# Brown's bound, curling, and a stray factor of two

Dear colleague,

A coercivity reading far below the nucleation field of a perfect grain is Brown's paradox. This letter uses two results: a lower bound on the nucleation field, and the threshold of the curling mode. The second invites a slip with the exchange length, so I set out the slip first and then the mended derivation.

## The grain and the conventions

The model grain stands in for a grain of a sintered permanent magnet. It is an isolated, homogeneous sphere of radius 2 µm with one easy axis, $z$. Its parameters are assumed: anisotropy constant $K_u$ = 4 × 10⁶ J/m³, exchange stiffness $A$ = 8 × 10⁻¹² J/m and saturation polarisation $\mu_0M_s$ = 1.6 T. For the coercivity I take an illustrative reading of 1.2 T, expressed as $\mu_0$ times the applied field at which the grain's moment passes through zero.

I use SI units. The energy density is $A|\nabla\mathbf m|^2$ for exchange and $K_u(1-m_z^2)$ for anisotropy, with $|\mathbf m|=1$. The grain is first saturated along $+z$, and a field of magnitude $H$ is then applied along $-z$. The demagnetising factor along $z$ is $N$, and the transverse one is $N_\perp$. A sphere has $N=N_\perp=1/3$; an infinite cylinder with its axis along $z$ has $N=0$ and $N_\perp=1/2$.

Two lengths both go by the name "exchange length":

$$\ell_1=\sqrt{\frac{A}{\mu_0M_s^2}},\qquad \ell_2=\sqrt2\,\ell_1 .$$

For the model grain they are 1.98 nm and 2.80 nm.

## A wrong attempt

**The following attempt is wrong, and so is its answer.** It asks above which radius curling sets in at a lower reverse field than coherent rotation in a sphere.

> **Line 1.** The curling threshold is
> $$H_{\rm curl}=\frac{2K_u}{\mu_0M_s}-\frac{M_s}{3}+\frac{2Aq^2}{\mu_0M_sR^2},$$
> with $q$ = 2.082. The coherent threshold is $H_{\rm coh}=2K_u/(\mu_0M_s)$.
>
> **Line 2.** The exchange length is $\ell_2=\sqrt2\,\sqrt{A/(\mu_0M_s^2)}$.
>
> **Line 3.** In terms of the exchange length, the last term of $H_{\rm curl}$ is $2M_sq^2\ell_2^2/R^2$.
>
> **Line 4.** Equating this term to $M_s/3$ gives $R=\sqrt6\,q\,\ell_2$, which is 5.10 exchange lengths, or 14.3 nm.

## The symptom

At the crossover radius the two thresholds must coincide. Put the radius from Line 4 back into Line 1, which contains no exchange length. The last term becomes

$$\frac{2Aq^2}{\mu_0M_s}\,\frac{1}{6q^2\ell_2^2}=\frac{M_s}{6},$$

whereas equality of the thresholds requires $M_s/3$. At the supposed crossover, curling therefore lies below coherent rotation by $M_s/6$. For the model grain this is 0.267 T when multiplied by $\mu_0$. The radius does not solve the equation from which it was meant to come.

## The faulty line

Line 3 is at fault. Line 2 is a permissible definition, and Line 1 is derived below. The conversion between them has two correct forms:

$$\frac{2Aq^2}{\mu_0M_sR^2}=2M_s\,\frac{q^2\ell_1^2}{R^2}=M_s\,\frac{q^2\ell_2^2}{R^2}.$$

Line 3 takes the prefactor from the first form and the length from the second. The factor of two in front of $A$ is counted twice, which doubles the exchange term and multiplies the crossover radius by $\sqrt2$.

## The mended derivation

**Energy of a small disturbance.** Write $\mathbf m=(u,\,v,\,1-(u^2+v^2)/2)$ to second order. In an ellipsoid with a principal axis along $z$, the demagnetising field of the saturated state is uniform and equals $-NM_s$ along $z$. It adds to the reverse field. Terms of first order vanish, since both fields lie along $z$. The second-order energy is

$$E_2=\int_V\left\{A\left(|\nabla u|^2+|\nabla v|^2\right)+\left[K_u-\frac{\mu_0M_s}{2}(H+NM_s)\right](u^2+v^2)\right\}dV+\frac{\mu_0}{2}\int|\mathbf h|^2\,dV .$$

Here $\mathbf h$ is the stray field of the transverse magnetisation $M_s(u,v,0)$, and the last integral covers all space.

**Brown's bound.** The exchange and stray-field terms cannot be negative. If the square bracket is positive, every non-zero disturbance raises the energy. The saturated state can therefore lose stability no earlier than the field at which the bracket vanishes:

$$H_N\ \ge\ \frac{2K_u}{\mu_0M_s}-NM_s .$$

**Coherent rotation.** For uniform $u$ and $v$ the exchange term is zero. The stray-field term is $\tfrac12\mu_0N_\perp M_s^2(u^2+v^2)$ per unit volume of the grain. Setting $E_2=0$ gives

$$H_{\rm coh}=\frac{2K_u}{\mu_0M_s}+(N_\perp-N)M_s .$$

**Curling.** Now let the transverse part circulate about the axis: $(u,v)=f\,\hat{\boldsymbol\varphi}$, with $f$ independent of the azimuth $\varphi$. This vector field has no divergence. On a surface of revolution about $z$ it has no normal component either. There are then no magnetic charges to first order in $f$, so $\mathbf h=0$. The price is exchange energy, with

$$|\nabla u|^2+|\nabla v|^2=|\nabla f|^2+\frac{f^2}{\rho^2},$$

where $\rho$ is the distance from the axis. Minimising the exchange integral at fixed $\int f^2dV$, with $f$ free at the surface, gives

$$\nabla^2f-\frac{f}{\rho^2}+k^2f=0,\qquad \partial_nf=0\ \text{at the surface}.$$

The minimum of the exchange integral is then $Ak^2\int f^2dV$, with $k$ the lowest value allowed.

- In the sphere, $f=j_1(kr)\sin\theta$ with $j_1(x)=\sin x/x^2-\cos x/x$. The boundary condition is $j_1'(kR)=0$.
- In the infinite cylinder, $f=J_1(k\rho)$, and the condition is $J_1'(kR)=0$.

In both cases I take the first positive root, $kR=q$. The radial function then rises from zero at the centre or axis to its first maximum at the surface, so $f$ keeps one sign inside the body. Solutions with different $k$ are orthogonal and the lowest one has a single sign, so this is the lowest curling solution.

With $k=q/R$, the condition $E_2=0$ reads

$$K_u+\frac{Aq^2}{R^2}-\frac{\mu_0M_s}{2}(H+NM_s)=0,$$

and hence

$$H_{\rm curl}=\frac{2K_u}{\mu_0M_s}-NM_s+\frac{2Aq^2}{\mu_0M_sR^2}.$$

**Crossover.** Curling has the lower threshold when its exchange term is smaller than $N_\perp M_s$. Equality gives

$$R_c=q\sqrt{\frac{2}{N_\perp}}\;\ell_1=\frac{q}{\sqrt{N_\perp}}\;\ell_2 .$$

The coefficient depends on the length chosen; the radius does not:

| Body | $q$ | $R_c/\ell_1$ | $R_c/\ell_2$ |
|---|---|---|---|
| Infinite cylinder | 1.841 | 3.68 | 2.60 |
| Sphere | 2.082 | 5.10 | 3.61 |

For a sphere with the assumed parameters, $R_c$ is 10.1 nm. The wrong attempt multiplied the coefficient from the $\ell_1$ column by $\ell_2$. The opposite mixture, a coefficient from the $\ell_2$ column multiplied by $\ell_1$, would make the radius too small by the factor $\sqrt2$.

## The size of the error for your grain

**In the crossover radius.** The slip gives 14.3 nm in place of 10.1 nm, which is too large by 41.4 %. Your grain, at 2 µm, is larger than both radii. Either calculation therefore gives curling the lower threshold of the two modes.

**In the nucleation field.** Brown's bound for the model grain is 5.75 T, expressed as $\mu_0H$. The correct exchange term adds 1.36 × 10⁻⁵ T to give the curling threshold, while the slip adds 2.72 × 10⁻⁵ T. The error is thus 1.36 × 10⁻⁵ T.

The exchange term also tells you how closely the nucleation field is known. Curling is one permitted disturbance, and its $E_2$ is negative above $H_{\rm curl}$. Together with Brown's bound this gives

$$\frac{2K_u}{\mu_0M_s}-\frac{M_s}{3}\ \le\ H_N\ \le\ \frac{2K_u}{\mu_0M_s}-\frac{M_s}{3}+\frac{2Aq^2}{\mu_0M_sR^2}.$$

The slip doubles the width of this interval and leaves its lower end unchanged.

**In the comparison with coercivity.** The reading of 1.2 T is 20.9 % of the bound, and the gap between them is 4.55 T. The error from the slip is 2.99 × 10⁻⁶ of that gap. Mending the exchange length therefore does not resolve the paradox.

Suppose the field changes slowly, thermal activation is absent, and the magnetisation stays in its energy minimum while that minimum exists. The saturated grain then keeps its moment up to Brown's bound. The reading contradicts this, so at least one premise must fail for the grain that gave it. The premises include the initial saturation, the ellipsoidal shape, the homogeneity, the isolation, the alignment of axes, the slow change without thermal activation, and the assumed parameters. The bound by itself does not say which one fails.

**Where the slip changes the mode.** Take a sphere of radius 12 nm with the same assumed parameters. This radius lies between the correct and the wrong crossover. The thresholds, expressed as $\mu_0H$, are:

| Mode | Correct (T) | With the slip (T) |
|---|---|---|
| Coherent rotation | 6.28 | 6.28 |
| Curling | 6.13 | 6.51 |

The correct calculation puts curling first, and the slip puts coherent rotation first. The lower of the two thresholds then comes out too high by 0.155 T.

The correct curling threshold drops below the coherent one at 10.1 nm, whereas the curve with the slip does so only at 14.3 nm. The figure shows these thresholds and Brown's bound against the radius of the sphere, with $K_u$ = 4 × 10⁶ J/m³, $A$ = 8 × 10⁻¹² J/m and $\mu_0M_s$ = 1.6 T held fixed. Both curling curves approach the bound as the radius grows.

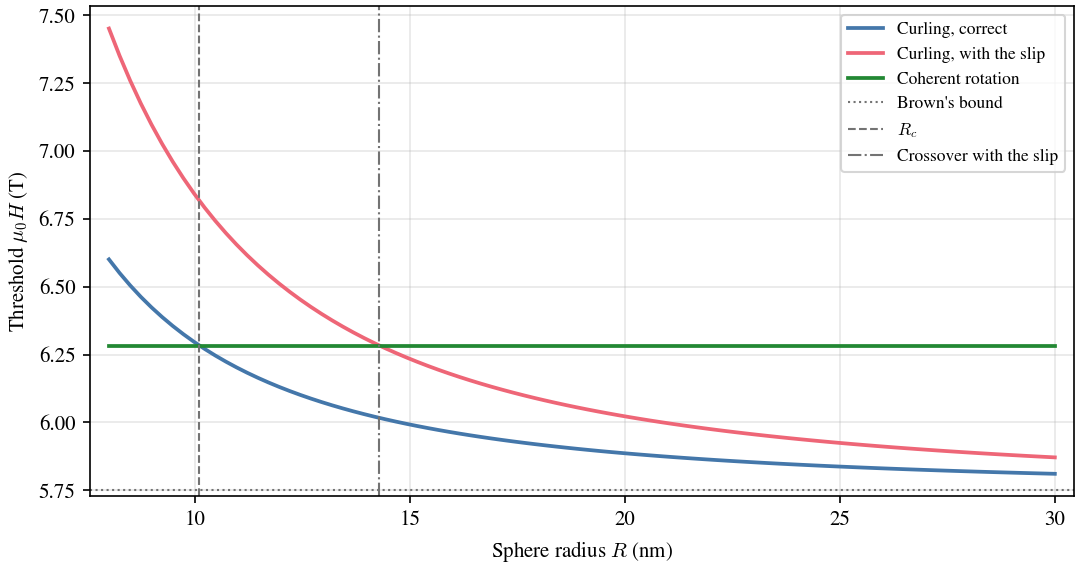

To check a crossover radius from either convention, insert it into the curling threshold written with $A$, $M_s$ and $R$. The exchange term must equal $N_\perp M_s$.